Dear colleague,

For an implant tilted by θ from the surface normal of a flat amorphous target, the first two depth moments and the depth–lateral covariance are

⟨z⟩ = Rp cos θ
Var(z) = σp² cos²θ + σl² sin²θ
Cov(z, x) = (σp² − σl²) sin θ cos θ

Here Rp is the mean range along the beam, σp the straggle along it and σl the straggle across it. Depth z is counted positive into the solid, and x runs along the surface in the direction in which the beam's projection travels. The derivation below starts from the premises, continues to the profile under a mask edge, and ends with boron at 7° tilt in preamorphised silicon.

1. Premises and conventions

(a) The surface is the plane z = 0. An ion enters at the origin, and its direction of travel makes the angle θ with the inward normal, where 0 ≤ θ < π/2. The axis y lies in the surface, at right angles to x.

(b) The solid is homogeneous and isotropic on average. The displacement of an ion from its entry point to its rest point has the distribution it would have if the same solid also filled the space z < 0. The surface then has no influence on the motion, so the distribution, referred to the beam direction, does not depend on θ.

(c) The incoming beam is parallel and has no preferred direction across its axis. Together with the isotropy of the solid, this makes the distribution of rest points symmetric under every rotation about the beam axis.

(d) The second moments are finite, and both straggles are positive.

(e) From section 4 on, the distribution is also Gaussian. Sections 2 and 3 do not use this premise.

Let u be the coordinate of the rest point along the beam, v the coordinate across the beam within the plane of incidence (the xz plane), and w the coordinate normal to that plane. The range parameters are defined by

Rp = ⟨u⟩, σp² = ⟨(u − Rp)²⟩, σl² = ⟨v²⟩.

Thus σl belongs to one Cartesian coordinate. The root-mean-square radial distance from the beam axis is √2 σl, because v and w contribute equally, as the next section shows.

2. What the axial symmetry gives

Write δ = u − Rp. A half turn about the beam axis changes (u, v, w) into (u, −v, −w) and leaves all averages unchanged. Hence ⟨v⟩ = −⟨v⟩ and ⟨δv⟩ = −⟨δv⟩, and likewise for w, so that

⟨v⟩ = ⟨w⟩ = 0, ⟨δv⟩ = ⟨δw⟩ = 0.   (1)

A quarter turn changes (u, v, w) into (u, w, −v). It gives ⟨v²⟩ = ⟨w²⟩ and ⟨vw⟩ = −⟨wv⟩, so that

⟨w²⟩ = σl², ⟨vw⟩ = 0.   (2)

In beam coordinates the covariance matrix is therefore diagonal, with entries σp², σl² and σl².

3. Rotation to the surface frame

In the order (x, y, z), the unit vector along the beam is (sin θ, 0, cos θ). For the v axis take (cos θ, 0, −sin θ). It has unit length, lies in the plane of incidence and is orthogonal to the beam, since sin θ cos θ − cos θ sin θ = 0. The w axis is the y axis. Adding the components of the displacement gives

x = u sin θ + v cos θ
y = w   (3)
z = u cos θ − v sin θ.

Averaging (3) with the help of (1) yields the means

⟨x⟩ = Rp sin θ, ⟨y⟩ = 0, ⟨z⟩ = Rp cos θ.   (4)

Subtracting the means leaves

x − ⟨x⟩ = δ sin θ + v cos θ
z − ⟨z⟩ = δ cos θ − v sin θ.   (5)

Square the second line of (5) and average:

S² ≡ Var(z) = σp² cos²θ − 2⟨δv⟩ sin θ cos θ + σl² sin²θ.

The middle term vanishes by (1), and

S² = σp² cos²θ + σl² sin²θ.   (6)

The first line of (5), treated in the same way, gives the lateral variance

L² ≡ Var(x) = σp² sin²θ + σl² cos²θ.   (7)

The product of the two lines averages to

C ≡ Cov(z, x) = σp² sin θ cos θ + ⟨δv⟩(cos²θ − sin²θ) − σl² sin θ cos θ.

With ⟨δv⟩ = 0 this becomes

C = (σp² − σl²) sin θ cos θ.   (8)

Equations (4), (6) and (8) are the stated result. The sign of C belongs to the chosen direction of x: reversing that axis reverses the sign. For 0 < θ < π/2, C is positive if σp > σl, zero if the straggles are equal, and negative if σp < σl.

For a lateral axis s at azimuth ψ from x, s = x cos ψ + y sin ψ. By (1) and (2), y = w is uncorrelated with both δ and v, and therefore with x and z. Consequently

⟨s⟩ = Rp sin θ cos ψ
Var(s) = L² cos²ψ + σl² sin²ψ   (9)
Cov(z, s) = C cos ψ.

At ψ = π/2, across the plane of incidence, the mean shift and the covariance both vanish.

4. The Gaussian profile at a given depth

Now use premise (e). After integration over w, the density of rest points in the plane of incidence is

f = exp(−Q/2) / (2π σp σl), with Q = δ²/σp² + v²/σl².   (10)

Let ξ = x − Rp sin θ and ζ = z − Rp cos θ. Inverting (5) gives

δ = ξ sin θ + ζ cos θ, v = ξ cos θ − ζ sin θ.

This change of variables is orthogonal, so areas are preserved and f is also the density in x and z. Insert it in Q and multiply by σp²σl²:

σp²σl² Q = σl²(ξ sin θ + ζ cos θ)² + σp²(ξ cos θ − ζ sin θ)².

The coefficient of ξ² is σl² sin²θ + σp² cos²θ = S². The coefficient of ζ² is σl² cos²θ + σp² sin²θ = L². The coefficient of ξζ is 2(σl² − σp²) sin θ cos θ = −2C. Hence

σp²σl² Q = S²ξ² − 2Cξζ + L²ζ².   (11)

Completing the square in ξ turns the right-hand side into

S²(ξ − Cζ/S²)² + (S²L² − C²)ζ²/S².

The combination in the last bracket follows from (6), (7) and (8):

S²L² = (σp⁴ + σl⁴) sin²θ cos²θ + σp²σl²(cos⁴θ + sin⁴θ)
C² = (σp⁴ + σl⁴ − 2σp²σl²) sin²θ cos²θ
S²L² − C² = σp²σl²(cos²θ + sin²θ)² = σp²σl².   (12)

Divide by σp²σl² and define τ = σpσl/S. Then

Q = (ξ − Cζ/S²)²/τ² + ζ²/S².   (13)

Since σpσl = Sτ, the prefactor in (10) also splits, and f is a product of two normalised Gaussians:

f(x, z) = g(z) k(x|z)
g(z) = exp[−(z − Rp cos θ)²/(2S²)] / (√(2π) S)   (14)
k(x|z) = exp[−(x − μ(z))²/(2τ²)] / (√(2π) τ).

The centre of the lateral distribution at depth z is

μ(z) = Rp sin θ + (C/S²)(z − Rp cos θ).   (15)

This is the geometrical meaning of the covariance. If C ≠ 0, ions that come to rest at different depths have different mean lateral positions. The change of the mean lateral position per unit depth is C/S². The lateral straggle at fixed depth is τ, the same at every depth.

5. Consequence for a mask edge

Let a uniform beam deliver D ions per unit area of open surface. If the fluence Φ is counted per unit area perpendicular to the beam, then D = Φ cos θ, because a beam of cross-section A covers the surface area A/cos θ.

Take a straight mask edge along y. The mask lies in the surface plane, has zero thickness, stops every ion that arrives at x₀ > 0, and does not affect the motion of the others. The concentration at lateral position X and depth z is the sum over open entry points x₀ < 0:

n(X, z) = D g(z) ∫ k(X − x₀|z) dx₀, with x₀ from −∞ to 0.

Substituting x = X − x₀ changes the limits to X and ∞. The Gaussian integral is then

n(X, z) = ½ D g(z) erfc[(X − μ(z)) / (√2 τ)].   (16)

Far inside the open area, X → −∞, the complementary error function tends to 2 and n tends to D g(z), the depth profile without a mask. At X = μ(z) the concentration is half that value. The line of half concentration is therefore straight. It passes through (Rp sin θ, Rp cos θ), and its lateral position changes by C/S² per unit depth.

6. The part of the Gaussian above the surface

Premise (b) lets rest points lie at z < 0, and the moments in section 3 include them. With m = Rp cos θ, their fraction follows from (14):

p = ½ erfc[m/(√2 S)].   (17)

Suppose these rest points are discarded and the remainder is renormalised. Because (z − m) g(z) = −S² dg/dz, the integral of (z − m) g(z) from 0 to ∞ equals S² g(0). Division by the retained fraction 1 − p gives the mean depth of the retained ions:

⟨z⟩ retained = m + S² g(0)/(1 − p).   (18)

The simple form Rp cos θ thus refers to the full distribution, and (18) to the part inside the solid.

7. Boron at 7° tilt in preamorphised silicon

The model takes the amorphous silicon as unbounded in depth, so that premise (b) holds along the whole path. Its range parameters are assumed: Rp = 100 nm, σp = 40 nm and σl = 35 nm. The results below are those of this model.

From (4), (6), (7) and (8):

mean depth: ⟨z⟩ = 99.25 nm
depth straggle: S = 39.93 nm
mean lateral shift: ⟨x⟩ = 12.19 nm
lateral straggle over all depths: L = 35.08 nm
depth–lateral covariance: C = 45.4 nm²

The tilt lowers the mean depth by 0.75 nm and the depth straggle by 0.070 nm from their values at normal incidence. The covariance is positive because the assumed σp exceeds σl.

At a mask edge whose open side is x₀ < 0, the half-concentration line lies 12.19 nm under the mask at the mean depth. One depth straggle deeper it lies 13.32 nm under the mask, a further displacement of C/S = 1.14 nm. The lateral straggle at fixed depth is τ = 35.06 nm. Directly below the edge, at X = 0 and at the mean depth, (16) gives 63.6 % of the concentration found at the same depth far inside the open area. At normal incidence μ(z) = 0, and the corresponding value is one half.

Equation (17) places 0.65 % of the Gaussian above the surface. If that part is discarded, (18) raises the mean depth by 0.73 nm, to 99.98 nm. When you compare a measured mean depth with this model, use (18) if the measured profile contains the retained ions alone, and keep Rp, σp and σl as parameters of the full distribution.

Discarding the rest points above the surface, the step that leads to (18), is illustrated by plotting the mean depth of the retained ions against tilt, together with Rp cos θ and the depth straggle S of the full Gaussian, for fixed Rp = 100 nm, σp = 40 nm and σl = 35 nm. The two mean depths nearly coincide at 7° and separate clearly at large tilt, where Rp cos θ falls to S and below.

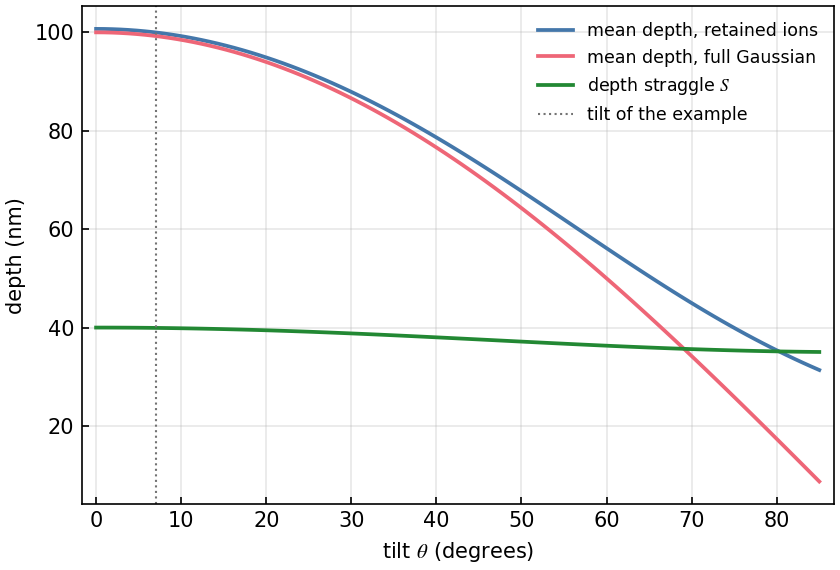

